# Ellipsoidal variational energy of a one-valley donor

The ground level of an electron bound to a donor in a valley with two different effective masses is bounded from above by the energy of a trial envelope. An ellipsoidal exponential with two radii allows for compression along the heavy-mass axis and gives a closed formula for this energy. The derivation below obtains that formula, minimises it, and compares it with the hydrogenic Rydberg as the two masses approach each other.

## 1. Premises and conventions

The model is the Kohn–Luttinger effective-mass equation for one conduction-band valley. Its premises are:

- The $z$ axis lies along the symmetry axis of the valley. The mass is $m_l$ along $z$ and $m_t$ along $x$ and $y$, with $m_l>m_t$.
- The donor is a point charge $+e$ at the origin, screened by a constant scalar permittivity $\varepsilon$. Here $e>0$.
- Coupling between valleys and any short-range potential of the donor core are left out.
- Energies are counted from the valley minimum, so a bound level is negative.

With $C=e^2/(4\pi\varepsilon)$ and $\rho^2=x^2+y^2$, the Hamiltonian for the envelope $F$ is

$$H=-\frac{\hbar^2}{2m_t}\left(\partial_x^2+\partial_y^2\right)-\frac{\hbar^2}{2m_l}\partial_z^2-\frac{C}{r}.$$

For a normalised envelope the energy functional is

$$\mathcal E[F]=\int\left[\frac{\hbar^2}{2m_t}\left(|\partial_xF|^2+|\partial_yF|^2\right)+\frac{\hbar^2}{2m_l}|\partial_zF|^2-\frac{C}{r}|F|^2\right]d^3r .$$

This form needs first derivatives alone, so a cusp of $F$ at the origin causes no difficulty.

The Coulomb term is form-bounded relative to the kinetic energy with relative bound zero. Hence $\mathcal E$ is bounded below, and by the Rayleigh–Ritz principle its infimum over normalised functions with square-integrable gradient is the bottom of the spectrum of $H$. The potential vanishes at infinity, so by Weyl's theorem the essential spectrum starts at zero. Once a trial function gives a negative energy, the bottom of the spectrum is therefore a bound level $E_0$, and every trial energy satisfies $\mathcal E[F]\ge E_0$.

## 2. Trial envelope and normalisation

The trial envelope is

$$F=N\exp\left(-\sqrt{\frac{\rho^2}{a^2}+\frac{z^2}{b^2}}\right),\qquad 0<b<a .$$

Introduce scaled coordinates $x=aX$, $y=aY$, $z=bZ$ and $s=\sqrt{X^2+Y^2+Z^2}$. Then $F=Ne^{-s}$ and $d^3r=a^2b\,dX\,dY\,dZ$. The norm is

$$1=N^2a^2b\;4\pi\int_0^\infty s^2e^{-2s}ds=N^2a^2b\;4\pi\cdot\frac14 ,$$

which gives $N^2=1/(\pi a^2b)$. In scaled coordinates the probability density is $e^{-2s}/\pi$, which is spherically symmetric.

## 3. Kinetic energy

The chain rule gives

$$\partial_xF=-\frac{X}{as}F,\qquad \partial_yF=-\frac{Y}{as}F,\qquad \partial_zF=-\frac{Z}{bs}F .$$

The averages of $X^2/s^2$, $Y^2/s^2$ and $Z^2/s^2$ over a spherically symmetric density are equal, and they add up to 1. Each is therefore $1/3$, so that

$$\int|\partial_xF|^2d^3r=\int|\partial_yF|^2d^3r=\frac{1}{3a^2},\qquad \int|\partial_zF|^2d^3r=\frac{1}{3b^2}.$$

The gradients are square-integrable, so $F$ is an admissible trial function. Its kinetic energy is

$$T=\frac{\hbar^2}{2m_t}\cdot\frac{2}{3a^2}+\frac{\hbar^2}{2m_l}\cdot\frac{1}{3b^2}=\frac{\hbar^2}{6}\left(\frac{2}{m_ta^2}+\frac{1}{m_lb^2}\right).$$

## 4. Coulomb energy

Let $u=Z/s$ be the cosine of the polar angle in scaled coordinates. The physical distance is

$$r=\sqrt{a^2(X^2+Y^2)+b^2Z^2}=s\sqrt{a^2-(a^2-b^2)u^2}.$$

The radial and angular integrals separate:

$$\left\langle\frac1r\right\rangle=\frac1\pi\cdot2\pi\int_0^\infty s\,e^{-2s}ds\int_{-1}^{1}\frac{du}{\sqrt{a^2-(a^2-b^2)u^2}} .$$

The radial integral equals $1/4$, and the angular integrand is even in $u$. Thus

$$\left\langle\frac1r\right\rangle=\int_0^1\frac{du}{\sqrt{a^2-(a^2-b^2)u^2}} .$$

Substitute $u\sqrt{a^2-b^2}=a\sin t$. The integrand becomes $dt/\sqrt{a^2-b^2}$, and the upper limit is $t=\arcsin\sqrt{1-b^2/a^2}$. Hence

$$\left\langle\frac1r\right\rangle=\frac{\arcsin\sqrt{1-b^2/a^2}}{\sqrt{a^2-b^2}} .$$

## 5. The energy formula

Adding the two parts gives

$$\boxed{E(a,b)=\frac{\hbar^2}{6}\left(\frac{2}{m_ta^2}+\frac{1}{m_lb^2}\right)-\frac{e^2}{4\pi\varepsilon}\,\frac{\arcsin\sqrt{1-b^2/a^2}}{\sqrt{a^2-b^2}}}$$

At a fixed ratio $b/a$ the kinetic part scales as $1/a^2$ and the Coulomb part as $-1/a$, so $E$ is negative for large enough $a$. The bound level $E_0$ therefore exists, and $E(a,b)\ge E_0$ for every allowed pair of radii. The minimum of $E(a,b)$ is the lowest upper bound on $E_0$ within this family.

## 6. Minimisation

### Size at fixed shape

Write $b=a\cos\theta$ with $0<\theta<\pi/2$, and $\gamma=m_t/m_l$, so that $0<\gamma<1$. The arcsine is then $\theta$ itself, and

$$E=\frac{\alpha}{a^2}-\frac{\beta}{a},\qquad \alpha=\frac{\hbar^2}{6m_t}\left(2+\frac{\gamma}{\cos^2\theta}\right),\qquad \beta=C\,\frac{\theta}{\sin\theta}.$$

The derivative $-2\alpha/a^3+\beta/a^2$ is negative below $a=2\alpha/\beta$ and positive above it. The minimum over size is therefore $-\beta^2/(4\alpha)$.

Define the hydrogenic radius and Rydberg for the transverse mass,

$$a_t=\frac{\hbar^2}{m_tC},\qquad R_t=\frac{m_tC^2}{2\hbar^2}=\frac{\hbar^2}{2m_ta_t^2}.$$

Inserting $\alpha$ and $\beta$ gives

$$a=a_t\,\frac{\sin\theta}{3\theta}\left(2+\frac{\gamma}{\cos^2\theta}\right),\qquad E=-R_t\,\Phi,\qquad \Phi=\frac{3\theta^2\cos^2\theta}{\sin^2\theta\,(2\cos^2\theta+\gamma)} .$$

The lowest energy belongs to the largest $\Phi$.

### Shape

Abbreviate $\sigma=\sin\theta$ and $c=\cos\theta$. Since $\sigma/c+c/\sigma=1/(\sigma c)$, the condition $\partial_\theta\ln\Phi=0$ reads

$$\frac1\theta-\frac{1}{\sigma c}+\frac{2\sigma c}{2c^2+\gamma}=0 .$$

Solving for $\gamma$ gives

$$\gamma=\frac{2\sigma^2c^2\theta}{\theta-\sigma c}-2c^2=\frac{2c^3(\sigma-\theta c)}{\theta-\sigma c}.$$

This relation fixes the shape from the mass ratio. To show that it has one solution for each $\gamma$, write its right side as $2c^2\,n/d$ with $n=\sigma c-\theta c^2$ and $d=\theta-\sigma c$. Both $n$ and $d$ vanish at $\theta=0$, and

$$n'=-\sigma^2+2\theta\sigma c,\qquad d'=2\sigma^2,\qquad \frac{n'}{d'}=-\frac12+\theta\cot\theta .$$

The derivative of $\theta\cot\theta$ is $(\sigma c-\theta)/\sigma^2$, which is negative because $\sin2\theta<2\theta$. So $n'/d'$ decreases, and by the monotone form of l'Hôpital's rule $n/d$ decreases too. It is positive because $\tan\theta>\theta$. The factor $c^2$ is also positive and decreasing. The right side therefore falls strictly, from 1 as $\theta\to0$ to 0 as $\theta\to\pi/2$, and takes each value $0<\gamma<1$ once.

This stationary point is a maximum of $\Phi$. To see this, use $\kappa=\sin^2\theta=1-b^2/a^2$ as the shape variable. The angular integral of section 4 gives

$$g(\kappa)=\frac{\theta}{\sin\theta}=\int_0^1\frac{du}{\sqrt{1-\kappa u^2}}=1+\frac{\kappa}{6}+\frac{3\kappa^2}{40}+O(\kappa^3),\qquad \Phi=\frac{3g^2}{2+\gamma/(1-\kappa)} .$$

At $\kappa=0$ the slope is

$$\partial_\kappa\Phi=\frac{3}{2+\gamma}\left(\frac13-\frac{\gamma}{2+\gamma}\right)=\frac{2(1-\gamma)}{(2+\gamma)^2}>0 .$$

At $\kappa\to1$, $\Phi$ tends to zero. A positive function that first rises and finally tends to zero has an interior maximum, and the single stationary point must be that maximum. The minimum energy $E_{\min}$ thus lies at $b<a$ for every $m_l>m_t$.

## 7. Near-isotropic limit

### Expansion

Set $\gamma=1-\delta$ with small $\delta>0$. Through second order in $\kappa$ and $\delta$,

$$g^2=1+\frac{\kappa}{3}+\frac{8\kappa^2}{45},$$

$$\frac{3}{2+\gamma/(1-\kappa)}=1-\frac{\kappa}{3}+\frac{\delta}{3}-\frac{2\kappa^2}{9}+\frac{\delta\kappa}{9}+\frac{\delta^2}{9}.$$

In the product the terms linear in $\kappa$ cancel:

$$\Phi=1+\frac{\delta}{3}+\frac{\delta^2}{9}+\frac{2}{9}\delta\kappa-\frac{7}{45}\kappa^2+\dots$$

The shape relation of section 6 shows that $\kappa\to0$ as $\delta\to0$, so the optimum lies where this expansion applies. Setting the $\kappa$ derivative to zero gives

$$\kappa=\frac57\,\delta+O(\delta^2).$$

Inserting this value adds $5\delta^2/63$ to $\delta^2/9$, and

$$E_{\min}=-R_t\left[1+\frac{\delta}{3}+\frac{4}{21}\delta^2+O(\delta^3)\right].$$

For $m_l\to m_t$ the envelope becomes spherical with radius $a_t$, and $E_{\min}\to-R_t$. This is the exact ground level of the isotropic Coulomb problem.

### Check of the first-order term

The Hamiltonian can be written as $H=H_{\rm iso}-\delta\,p_z^2/(2m_t)$, where $H_{\rm iso}$ has mass $m_t$ in all directions. The perturbing operator is bounded relative to $H_{\rm iso}$, and the ground level of $H_{\rm iso}$ is isolated and non-degenerate, so first-order perturbation theory applies. The ground envelope is proportional to $e^{-r/a_t}$. By section 3 with $a=b=a_t$,

$$\left\langle\frac{p_z^2}{2m_t}\right\rangle=\frac{\hbar^2}{6m_ta_t^2}=\frac{R_t}{3}.$$

Hence $E_0=-R_t(1+\delta/3)+O(\delta^2)$. The variational energy has the same first-order term, so the excess $E_{\min}-E_0$ is of order $\delta^2$.

### Hydrogenic bracket

The energy functional equals that of an isotropic problem with mass $m_l$ plus

$$\frac{\hbar^2}{2}\left(\frac1{m_t}-\frac1{m_l}\right)\int\left(|\partial_xF|^2+|\partial_yF|^2\right)d^3r\ge0 .$$

The isotropic problem with mass $m_l$ has the ground level $-R_t/\gamma$, so $E_0\ge-R_t/\gamma$. On the other side, the best spherical envelope is the case $\kappa=0$, with energy $-3R_t/(2+\gamma)$. Since $\Phi$ rises from $\kappa=0$ to its maximum,

$$-\frac{R_t}{\gamma}\le E_0\le E_{\min}<-\frac{3R_t}{2+\gamma}<-R_t .$$

All members of this chain converge to $-R_t$ as $\gamma\to1$.

The ellipsoidal minimum drops increasingly far below the best spherical energy as $\gamma$ decreases from 1. Both are plotted against the mass ratio in units of $R_t$, at fixed $m_t$ and $\varepsilon$, together with the expansion of $E_{\min}$ through $\delta^2$. The expansion follows the ellipsoidal minimum closely near $\gamma=1$ but lies visibly above it at small $\gamma$.

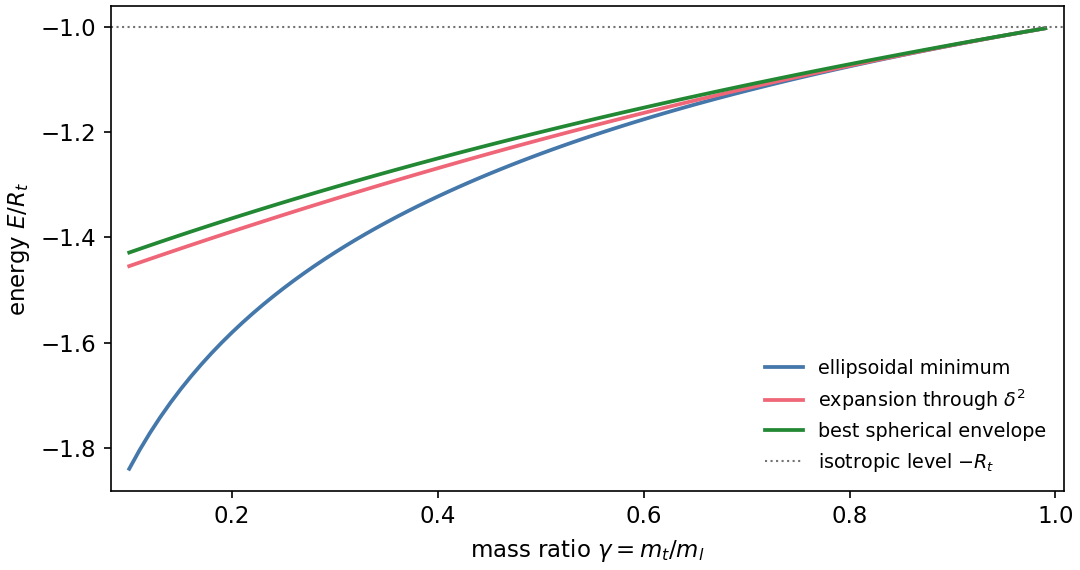

## 8. Numerical illustration

Take a model donor with assumed masses $m_t$ = 0.2 $m_e$ and $m_l$ = 0.22 $m_e$ and an assumed relative permittivity of 12, where $m_e$ is the free-electron mass. The results belong to this model.

The mass ratio is $\gamma$ = 0.9091, so $\delta$ = 0.0909. The hydrogenic scales are $a_t$ = 3.175 nm and $R_t$ = 18.897 meV.

Solving the shape relation of section 6 numerically gives $\theta$ = 0.2593 rad. The radii are then $a$ = 3.111 nm and $b$ = 3.007 nm, with $b/a$ = 0.9666. The corresponding $\kappa$ is 0.0658, while the leading estimate $5\delta/7$ gives 0.0649.

Inserting these radii into the boxed formula yields a kinetic energy of 19.501 meV and a Coulomb energy of -39.002 meV. Their sum is the minimum in the table.

| Quantity | Energy (meV) |
|---|---|
| Lower bound on $E_0$, $-R_t/\gamma$ | -20.786 |
| Ellipsoidal minimum $E_{\min}$ | -19.501 |
| Expansion of $E_{\min}$ through $\delta^2$ | -19.499 |
| Best spherical envelope, $-3R_t/(2+\gamma)$ | -19.487 |
| Isotropic hydrogenic level, $-R_t$ | -18.897 |

The ellipsoidal minimum lies 13.9 µeV below the best spherical energy and 0.604 meV below the isotropic hydrogenic level. The one-valley ground level of the model lies between the first two rows of the table.